Dear colleague,

In a diatomic molecule with eight valence electrons, the closed shell $\pi^4$ can give up one electron or two to an empty $\sigma$ orbital, forming $\sigma\pi^3$ or $\sigma^2\pi^2$. The eight problems below derive the order of the resulting states from orbital energies and repulsion integrals, and the last two apply it to the $^3\Sigma_g^-$ and $^3\Pi_u$ states of a model of Si$_2$.

I ask you to accept these premises. The molecule is homonuclear, with its axis along $z$. The nuclei are fixed, and the Hamiltonian $H$ is nonrelativistic, without spin--orbit coupling. The inner shells and the lowest valence $\sigma_g$ orbital form a doubly occupied core. The remaining six valence electrons are distributed over four real orthonormal orbitals: a $\sigma_u$ orbital called $u$, a $\sigma_g$ orbital called $\sigma$, and a $\pi_u$ pair called $x$ and $y$. Counted from the innermost shell, these are labelled $2\sigma_u$, $3\sigma_g$, $1\pi_u$ in C$_2$ and $4\sigma_u$, $5\sigma_g$, $2\pi_u$ in Si$_2$. The reference state is the closed-shell determinant $\Phi_0=u^2\pi^4$, with energy $E_0$. Its canonical Hartree--Fock orbitals are frozen, that is, used unchanged for every state.

The one-electron energy $h_p$ of orbital $p$ contains the kinetic energy, the nuclear attraction, and the Coulomb and exchange fields of the core. The repulsion integrals are
\begin{equation}
(pq|st)=\frac{e^2}{4\pi\varepsilon_0}\iint
\frac{p(\mathbf r_1)q(\mathbf r_1)\,s(\mathbf r_2)t(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 ,
\end{equation}
with $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|pq)$. The exchange integral $K_{pq}$ is twice the electrostatic self-energy of the density $pq$, so it is positive unless that density vanishes. By axial symmetry $x$ and $y$ have the same integrals with $\sigma$ or with $u$, and I write $\pi$ for either of them. The abbreviation $J=J_{\sigma\pi}$ holds throughout.

\paragraph{Problem 1.} List the terms that six electrons form in the four orbitals. Which of them can the Hamiltonian mix?

\emph{Solution.} Six electrons in eight spin orbitals leave two holes, which can be placed in $\binom{8}{2}=28$ ways. The completely filled set is a $^1\Sigma_g^+$ state, so each term has the symmetry of its two holes. Two holes in one nondegenerate orbital form a singlet. Holes in different shells form a singlet and a triplet, whose parity is the product of the orbital parities.

For two $\pi$ holes there are four spatial functions. The antisymmetric one, $xy-yx$, belongs to a triplet. It is unchanged by rotations about the axis and changes sign under reflection in a plane containing the axis, so it is $^3\Sigma_g^-$. The symmetric functions belong to singlets: $xx-yy$ and $xy+yx$ rotate into each other through twice the rotation angle and form $^1\Delta_g$, while the invariant $xx+yy$ is $^1\Sigma_g^+$. The complete list is:
\begin{center}
\begin{tabular}{cccc}
Holes & Configuration & Terms & States\\ \hline
$\sigma\sigma$ & $u^2\pi^4$ & $^1\Sigma_g^+$ & 1\\
$\sigma\pi$ & $u^2\sigma\pi^3$ & $^3\Pi_u$, $^1\Pi_u$ & 8\\
$\pi\pi$ & $u^2\sigma^2\pi^2$ & $^3\Sigma_g^-$, $^1\Delta_g$, $^1\Sigma_g^+$ & 6\\
$uu$ & $\sigma^2\pi^4$ & $^1\Sigma_g^+$ & 1\\
$u\sigma$ & $u\sigma\pi^4$ & $^3\Sigma_u^+$, $^1\Sigma_u^+$ & 4\\
$u\pi$ & $u\sigma^2\pi^3$ & $^3\Pi_g$, $^1\Pi_g$ & 8
\end{tabular}
\end{center}
The Hamiltonian does not connect different spins or spatial symmetries. The symmetry $^1\Sigma_g^+$ occurs three times, and these three functions can mix. Every other term occurs once, so its expectation value is already an eigenvalue of $H$ within the four-orbital space.

\paragraph{Problem 2.} Express the energy of any determinant, relative to $E_0$, through the orbital energies of $\Phi_0$.

\emph{Solution.} Let $P$ and $Q$ be spin orbitals with spatial parts $p$ and $q$ and occupations $n_P$ and $n_Q$, each 0 or 1. Define $G_{PQ}=J_{pq}$ for opposite spins and $G_{PQ}=J_{pq}-K_{pq}$ for parallel spins, so that $G_{PP}=0$. Slater's rule for a determinant of orthonormal orbitals gives
\begin{equation}
E=E_{\rm c}+\sum_P n_Ph_p+\frac12\sum_{P,Q}G_{PQ}\,n_Pn_Q ,
\label{slater}
\end{equation}
where $E_{\rm c}$ is the energy of the core plus the nuclear repulsion. With the occupations $n_P^0$ of $\Phi_0$, the Hartree--Fock orbital energies are $\epsilon_p=h_p+\sum_QG_{PQ}n_Q^0$. Written out, they are
\begin{align}
\epsilon_u&=h_u+J_{uu}+4J_{u\pi}-2K_{u\pi},\nonumber\\
\epsilon_\sigma&=h_\sigma+2J_{\sigma u}-K_{\sigma u}+4J-2K_{\sigma\pi},\label{fock}\\
\epsilon_\pi&=h_\pi+2J_{u\pi}-K_{u\pi}+J_{xx}+2J_{xy}-K_{xy}.\nonumber
\end{align}
Now put $n_P=n_P^0+\nu_P$ in \eqref{slater}, with $\nu_P=+1$ for an added electron and $-1$ for a removed one. The terms linear in $\nu_P$ collect into the orbital energies:
\begin{equation}
E-E_0=\sum_P\nu_P\,\epsilon_p+\frac12\sum_{P,Q}G_{PQ}\,\nu_P\nu_Q .
\label{master}
\end{equation}
Thus you add the orbital energies of the added electrons and subtract those of the removed ones. Each pair of added electrons and each pair of removed electrons then contributes $+G$, and each pair of one added and one removed electron contributes $-G$. I denote the two orbital gaps by
\begin{equation}
\Delta=\epsilon_\sigma-\epsilon_\pi,\qquad \eta=\epsilon_\sigma-\epsilon_u ,
\end{equation}
and call $\Delta$ the Hartree--Fock gap.

\paragraph{Problem 3.} Find the energies of $^3\Pi_u$ and $^1\Pi_u$. When does the triplet lie below the closed-shell determinant?

\emph{Solution.} Remove $x{\downarrow}$ from $\Phi_0$ and add $\sigma{\uparrow}$. The determinant has spin projection $M_S=1$ and is a component of $^3\Pi_u$. The two spins are opposite, so $G=J$, and \eqref{master} gives
\begin{equation}
E(^3\Pi_u)-E_0=\epsilon_\sigma-\epsilon_\pi-J\equiv d .
\label{triplet}
\end{equation}
The term $-J$ arises because $\epsilon_\sigma$ in \eqref{fock} counts the repulsion of all four $\pi$ electrons, whereas the promoted electron meets three.

Next remove $x{\downarrow}$ and add $\sigma{\downarrow}$. Now $G=J-K_{\sigma\pi}$, and the energy is $E_0+d+K_{\sigma\pi}$. This determinant has two open shells with opposite spins, so it is an equal-weight superposition of the singlet and the $M_S=0$ component of the triplet. Since $H$ does not connect them, its energy is the mean of theirs. Therefore
\begin{equation}
E(^1\Pi_u)-E(^3\Pi_u)=2K_{\sigma\pi} .
\label{split}
\end{equation}
The triplet is the lower of the two $\Pi_u$ terms, and it lies below $\Phi_0$ if and only if
\begin{equation}
\Delta<J .
\label{criterion}
\end{equation}
A positive Hartree--Fock gap is therefore not sufficient for a closed-shell ground state. Inversion symmetry was not used in this solution, so \eqref{triplet} and \eqref{split} also give the frozen-orbital expectation values for a heteronuclear molecule, with the labels $g$ and $u$ dropped.

\paragraph{Problem 4.} Find the energies of the three terms of $u^2\sigma^2\pi^2$.

\emph{Solution.} Remove $x{\downarrow}$ and $y{\downarrow}$ and add both $\sigma$ electrons. This is the $M_S=1$ component of $^3\Sigma_g^-$. In \eqref{master} the orbital energies give $2\Delta$, the added pair gives $J_{\sigma\sigma}$, and the removed pair gives $J_{xy}-K_{xy}$. Each removed electron is paired with one added electron of each spin and contributes $-(2J-K_{\sigma\pi})$. Hence
\begin{equation}
E(^3\Sigma_g^-)-E_0=2\Delta+J_{\sigma\sigma}+J_{xy}-K_{xy}-4J+2K_{\sigma\pi}=2d+W,
\label{sigma}
\end{equation}
where
\begin{equation}
W=J_{\sigma\sigma}+J_{xy}-K_{xy}-2J+2K_{\sigma\pi} .
\label{width}
\end{equation}

For the singlets you need a relation among the $\pi$ integrals. The orbital $(x+y)/\sqrt2$ is a rotated copy of $x$ and has the same self-repulsion. On expanding it, the integrals odd in $x$ or $y$ vanish by reflection, which leaves $J_{xx}=\frac12J_{xx}+\frac12J_{xy}+K_{xy}$, or
\begin{equation}
J_{xx}=J_{xy}+2K_{xy}.
\end{equation}
Let $X$ and $Y$ be the closed-shell determinants in which the $x$ pair or the $y$ pair of $\Phi_0$ has moved to $\sigma$. Their energy is \eqref{sigma} with $J_{xx}$ in place of $J_{xy}-K_{xy}$, so they lie $3K_{xy}$ above the triplet.

I fix the phases by writing each closed-shell determinant as a sequence of pairs $p{\uparrow}\,p{\downarrow}$. By the Slater--Condon rules, two such determinants that differ by the transfer of one pair from $p$ to $q$ have the matrix element $+K_{pq}$. Thus $X$ and $Y$ are coupled by $K_{xy}$. The combination $(X-Y)/\sqrt2$ belongs to $^1\Delta_g$, and $\Phi_2=(X+Y)/\sqrt2$ has symmetry $^1\Sigma_g^+$. Their energies are
\begin{align}
E(^1\Delta_g)-E_0&=2d+W+2K_{xy},\\
D_2\equiv E(\Phi_2)-E_0&=2d+W+4K_{xy}.
\label{Dtwo}
\end{align}
The triplet is the lowest term of this configuration.

\paragraph{Problem 5.} Before any mixing, for which gaps is $^3\Pi_u$ the lowest term of the three configurations $\pi^4$, $\sigma\pi^3$ and $\sigma^2\pi^2$ with $u$ filled? What do term separations tell you about the parameters?

\emph{Solution.} The lowest terms of the three configurations lie at $0$, $d$ and $2d+W$ relative to $E_0$. The middle one is below the first for $d<0$ and below the last for $d>-W$. Both conditions hold when
\begin{equation}
J-W<\Delta<J .
\label{window}
\end{equation}
This window exists if $W>0$, and $W$ is then its width. For $\Delta<J-W$ the lowest term is $^3\Sigma_g^-$. Condition \eqref{criterion} alone thus puts $^3\Pi_u$ below the closed shell, but does not make it the ground state. If $W<0$, the lowest term changes directly from $\Phi_0$ to $^3\Sigma_g^-$ at $d=-W/2$.

The separation of the two triplets is
\begin{equation}
E(^3\Pi_u)-E(^3\Sigma_g^-)=J-W-\Delta .
\label{separation}
\end{equation}
Within the premises, if you determine this separation at one bond length, you have the distance of the gap from the lower edge of the window. At the same bond length, the $^1\Pi_u$--$^3\Pi_u$ splitting gives you $2K_{\sigma\pi}$, and the $^1\Delta_g$--$^3\Sigma_g^-$ splitting gives you $2K_{xy}$.

\paragraph{Problem 6.} Admit the pair excitation $u^2\to\sigma^2$, and then all mixing within the four orbitals. Which of the preceding results change?

\emph{Solution.} The excitation puts two electrons into $\sigma$, so it requires that orbital to be empty. By the Pauli principle it annihilates every determinant of $u^2\sigma\pi^3$ and of $u^2\sigma^2\pi^2$. It turns $\Phi_0$ into $\Phi_1=\sigma^2\pi^4$, whose energy follows from \eqref{master}:
\begin{equation}
D_1\equiv E(\Phi_1)-E_0=2\eta+J_{\sigma\sigma}+J_{uu}-4J_{\sigma u}+2K_{\sigma u}.
\label{Done}
\end{equation}
The two determinants are coupled by $K_{\sigma u}$. Their secular equation for an energy $E_0+\lambda$ is $\lambda(\lambda-D_1)=K_{\sigma u}^2$, with the lower root $\lambda=-\delta$, where
\begin{equation}
\delta=\sqrt{\tfrac14D_1^2+K_{\sigma u}^2}-\tfrac12D_1>0 .
\label{delta}
\end{equation}
The closed-shell singlet falls by $\delta$, while both triplets stay in place. With this excitation alone, the condition for $^3\Pi_u$ to lie below the singlet becomes
\begin{equation}
\Delta<J-\delta .
\end{equation}

By Problem 1, the remaining function that can mix is $\Phi_2$. Each of $X$ and $Y$ differs from $\Phi_0$ by a pair transfer between $\pi$ and $\sigma$, and from $\Phi_1$ by a pair transfer between $\pi$ and $u$. In the basis $\Phi_0,\Phi_1,\Phi_2$, the matrix of $H-E_0$ is therefore
\begin{equation}
M=\begin{pmatrix}
0&K_{\sigma u}&\sqrt{2}K_{\sigma\pi}\\
K_{\sigma u}&D_1&\sqrt{2}K_{u\pi}\\
\sqrt{2}K_{\sigma\pi}&\sqrt{2}K_{u\pi}&D_2
\end{pmatrix}.
\label{matrix}
\end{equation}
From here on $\lambda$ denotes its lowest eigenvalue. The variational principle gives $\lambda\le-\delta$, since the basis has been enlarged. The term $^3\Pi_u$ lies below both $^3\Sigma_g^-$ and the lowest $^1\Sigma_g^+$ state when
\begin{equation}
-W<d<\lambda ,
\label{mixedwindow}
\end{equation}
which requires $W>\delta$. Mixing within the four orbitals thus moves the upper edge of the window down. It does not change the separations \eqref{split} and \eqref{separation}, and it leaves the lower edge in place provided $\lambda>-W$ at $d=-W$.

\paragraph{Problem 7.} Consider the following model of Si$_2$. Each of the atoms $A$ and $B$ carries an outward-pointing $3s$--$3p$ hybrid $w$ and two $3p$ orbitals $x$ and $y$. The six functions are orthonormal, inversion exchanges $w_A$ and $w_B$, and
\begin{equation}
\sigma=\frac{w_A+w_B}{\sqrt2},\quad u=\frac{w_A-w_B}{\sqrt2},\quad
x=\frac{x_A+x_B}{\sqrt2},\quad y=\frac{y_A+y_B}{\sqrt2}.
\end{equation}
On one atom, the Coulomb integral is $U$ within an orbital and $U-2k$ between different orbitals, and the exchange integral is $k$. Between any two orbitals on different atoms the Coulomb integral is $\gamma$. All other repulsion integrals are zero. Take the assumed values $U=8$~eV, $\gamma=5$~eV, $k=0.5$~eV and $\tau\equiv h_\sigma-h_u=3$~eV; the results belong to this model and are not data on the real molecule. Find the ground state as a function of $\Delta$, with the integrals and $\tau$ held fixed.

\emph{Solution.} Products of orbitals on different atoms drop out of the integrals. The densities $\sigma^2$ and $u^2$ then both reduce to $(w_A^2+w_B^2)/2$, and $\sigma u$ reduces to $(w_A^2-w_B^2)/2$. The densities $\sigma x$ and $ux$ reduce to $(w_Ax_A\pm w_Bx_B)/2$, and those of the $\pi$ pair follow in the same way. Inserting them gives
\begin{align}
J_{\sigma\sigma}=J_{uu}=J_{\sigma u}=J_{xx}&=\tfrac12(U+\gamma)=6.50\ \text{eV},\nonumber\\
J=J_{u\pi}=J_{xy}&=\tfrac12(U+\gamma)-k=6.00\ \text{eV},\nonumber\\
K_{\sigma\pi}=K_{u\pi}=K_{xy}&=\tfrac12k=0.25\ \text{eV},\\
K_{\sigma u}&=\tfrac12(U-\gamma)=1.50\ \text{eV}.\nonumber
\end{align}
Equation \eqref{width} becomes $W=3k/2=0.75$~eV. From \eqref{fock} you find $\eta=\tau+\gamma$, so that \eqref{Done} gives $D_1=2\tau$ and \eqref{delta} gives $\delta=0.354$~eV.

The terms with a single $u$ hole follow from \eqref{master}. Moving $u{\downarrow}$ to $\sigma{\uparrow}$ gives
\begin{equation}
E(^3\Sigma_u^+)-E_0=\eta-J_{\sigma u}=\tau-K_{\sigma u}=1.50\ \text{eV}.
\end{equation}
Removing $u{\downarrow}$ and $x{\downarrow}$ and filling $\sigma$ gives
\begin{align}
E(^3\Pi_g)-E_0&=\eta+\Delta+J_{\sigma\sigma}+J_{u\pi}-K_{u\pi}\nonumber\\
&\quad-(2J_{\sigma u}-K_{\sigma u})-(2J-K_{\sigma\pi})=d+\tau .
\end{align}
By the averaging argument of Problem 3, the corresponding singlets lie higher by $2K_{\sigma u}$ and $2K_{u\pi}$. The $\Sigma_u^+$ terms are thus above $\Phi_0$, and the $\Pi_g$ terms are above $^3\Pi_u$. This leaves $^3\Sigma_g^-$, $^3\Pi_u$ and the lowest $^1\Sigma_g^+$ state as candidates for the ground state.

The eigenvalue $\lambda$ is the minimum of expectation values that are each linear in $d$, so $\lambda-d$ is a concave function of $d$. At $d=-W$, where the triplets cross, diagonalising \eqref{matrix} gives $\lambda-d=0.294$~eV, which is positive. At $d=0$ it is at most $-\delta$, which is negative. There is therefore a single zero above $-W$, and solving $\det(M-d\,\mathbf 1)=0$ places it at $d=-0.407$~eV.

If $d$ is lowered from $-W$, the energy of $^3\Sigma_g^-$ falls by twice the change in $d$. The eigenvalue $\lambda$ falls by at most as much, because $d$ enters $M$ through the single diagonal element \eqref{Dtwo}. The singlet therefore stays above $^3\Sigma_g^-$ there. The ground state of the model is
\begin{equation}
\begin{cases}
{}^3\Sigma_g^-, & \Delta<5.25\ \text{eV},\\
{}^3\Pi_u, & 5.25\ \text{eV}<\Delta<5.59\ \text{eV},\\
{}^1\Sigma_g^+, & \Delta>5.59\ \text{eV}.
\end{cases}
\label{sequence}
\end{equation}
Without mixing, the upper edge would be at $J=6.00$~eV, and with $u^2\to\sigma^2$ alone it would be at $J-\delta=5.65$~eV. That excitation supplies most of the shift. The full mixing narrows the $^3\Pi_u$ window from $0.75$~eV to $0.34$~eV.

Compared with the unmixed $\Phi_0$, the lowest $^1\Sigma_g^+$ state lies lower and meets $^3\Pi_u$ at a smaller gap, as you see in the plot of the energies against $\Delta$ at fixed $U$, $\gamma$, $k$ and $\tau$. The $^3\Pi_u$ line is the lowest between its crossing with $^3\Sigma_g^-$ at $5.25$~eV and its crossing with the fully mixed singlet at $5.59$~eV. It reaches the two horizontal lines, the singlet with $u^2\to\sigma^2$ alone and $\Phi_0$, only at $5.65$~eV and $6.00$~eV.

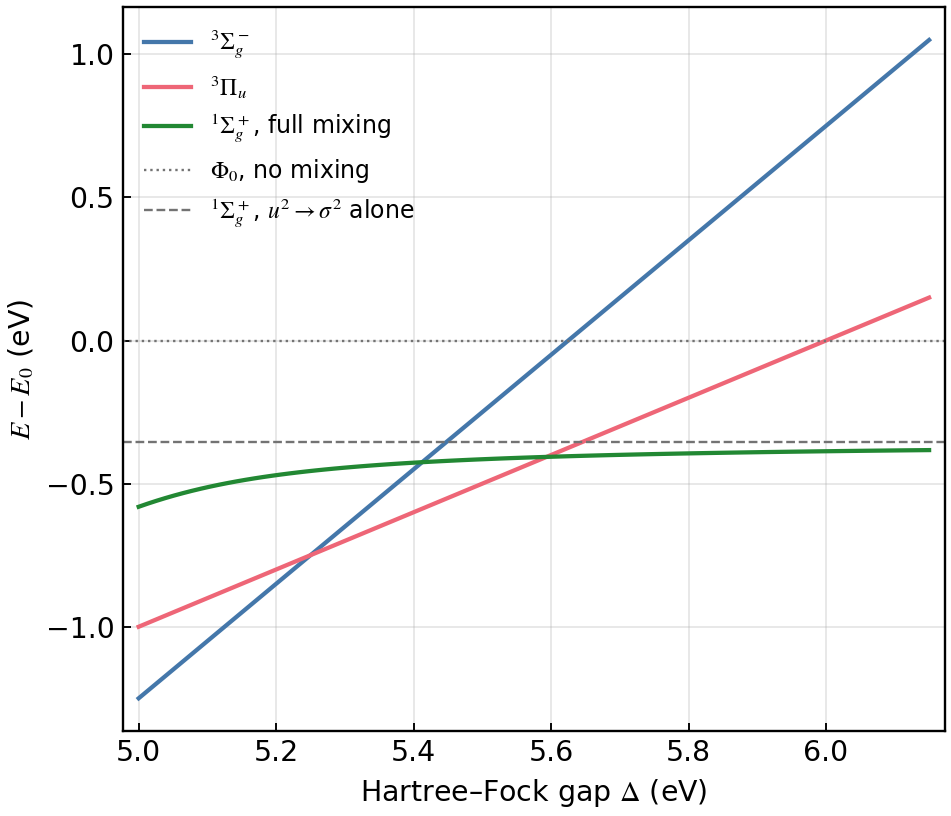

\paragraph{Problem 8.} Let the bond of the Si$_2$ model stretch by $\xi$ from the minimum of $E_0$, which is now the zero of energy. Assume
\begin{equation}
E_0(\xi)=\tfrac12f\xi^2,\qquad \Delta(\xi)=\Delta_0-b\,\xi ,
\end{equation}
with the repulsion integrals and $\tau$ independent of $\xi$. Take the assumed values $f=20$~eV/\AA$^2$, $b=2$~eV/\AA{} and $\Delta_0=5.5$~eV. Which triplet has the lower minimum, and which state is lowest at each of the two equilibrium bond lengths?

\emph{Solution.} With $d_0=\Delta_0-J$, equations \eqref{triplet} and \eqref{sigma} give the potential curves
\begin{align}
E_\Pi(\xi)&=\tfrac12f\xi^2+d_0-b\,\xi ,\\
E_\Sigma(\xi)&=\tfrac12f\xi^2+2d_0+W-2b\,\xi
\end{align}
for $^3\Pi_u$ and $^3\Sigma_g^-$. Their minima are at $\xi_\Pi=b/f=0.10$~\AA{} and $\xi_\Sigma=2b/f=0.20$~\AA. Each electron moved from $\pi$ to $\sigma$ thus lengthens the bond by $b/f$. The minimum energies are
\begin{align}
E_\Pi(\xi_\Pi)&=d_0-\frac{b^2}{2f}=-0.60\ \text{eV},\\
E_\Sigma(\xi_\Sigma)&=2d_0+W-\frac{2b^2}{f}=-0.65\ \text{eV},
\end{align}
and their difference is
\begin{equation}
T=E_\Pi(\xi_\Pi)-E_\Sigma(\xi_\Sigma)=J-W+\frac{3b^2}{2f}-\Delta_0=0.05\ \text{eV}.
\label{adiabatic}
\end{equation}
The $^3\Sigma_g^-$ minimum is the lower one. The two parabolas have the same curvature and hence the same vibrational zero-point energy, so $T$ is also the separation you would find between their lowest vibrational levels.

To check that no $^1\Sigma_g^+$ state comes lower, replace each diagonal element of $M+E_0(\xi)\mathbf 1$ by its own minimum over $\xi$. These minima are $0$, $D_1$ and $E_\Sigma(\xi_\Sigma)+4K_{xy}$. Lowering diagonal elements cannot raise the lowest eigenvalue, so the lowest eigenvalue of the new matrix, $-0.44$~eV, is a lower bound on the singlet curve at every $\xi$. It lies above both triplet minima, and the ground state of the model is $^3\Sigma_g^-$.

At a fixed bond length, \eqref{separation} gives
\begin{equation}
E_\Pi-E_\Sigma=
\begin{cases}
T-b^2/(2f), & \xi=\xi_\Pi,\\
T+b^2/(2f), & \xi=\xi_\Sigma .
\end{cases}
\end{equation}
Each triplet is therefore the lower of the two at its own equilibrium bond length when $|T|<b^2/(2f)$. Here $b^2/(2f)=0.10$~eV, and the condition is met. The curves cross between the minima, at $\xi=(d_0+W)/b=0.125$~\AA, and their different symmetries prevent $H$ from mixing them.

The gap is $5.30$~eV at $\xi_\Pi$ and $5.10$~eV at $\xi_\Sigma$. By \eqref{sequence}, the lowest of all states is $^3\Pi_u$ at the first bond length and $^3\Sigma_g^-$ at the second. The table gives you the vertical energies in eV, measured from $^3\Sigma_g^-$ at the same bond length.
\begin{center}
\begin{tabular}{lcc}
Term & At $\xi_\Pi$ & At $\xi_\Sigma$\\ \hline
$^3\Pi_u$ & $-0.05$ & $0.15$\\
lowest $^1\Sigma_g^+$ & $0.21$ & $0.54$\\
$^1\Delta_g$ & $0.50$ & $0.50$\\
$^1\Pi_u$ & $0.45$ & $0.65$
\end{tabular}
\end{center}
The mixing of Problem 6 enters the $^1\Sigma_g^+$ row and is absent from \eqref{adiabatic}. If you measure the separation $T$ of the two triplets of Si$_2$, you therefore fix the combination $J-W+3b^2/(2f)-\Delta_0$ of the model, whatever the value of $\delta$. With the other parameters as assumed, the $^3\Sigma_g^-$ minimum lies below the $^3\Pi_u$ minimum for $\Delta_0<5.55$~eV, and the order is reversed for a larger gap.

With best regards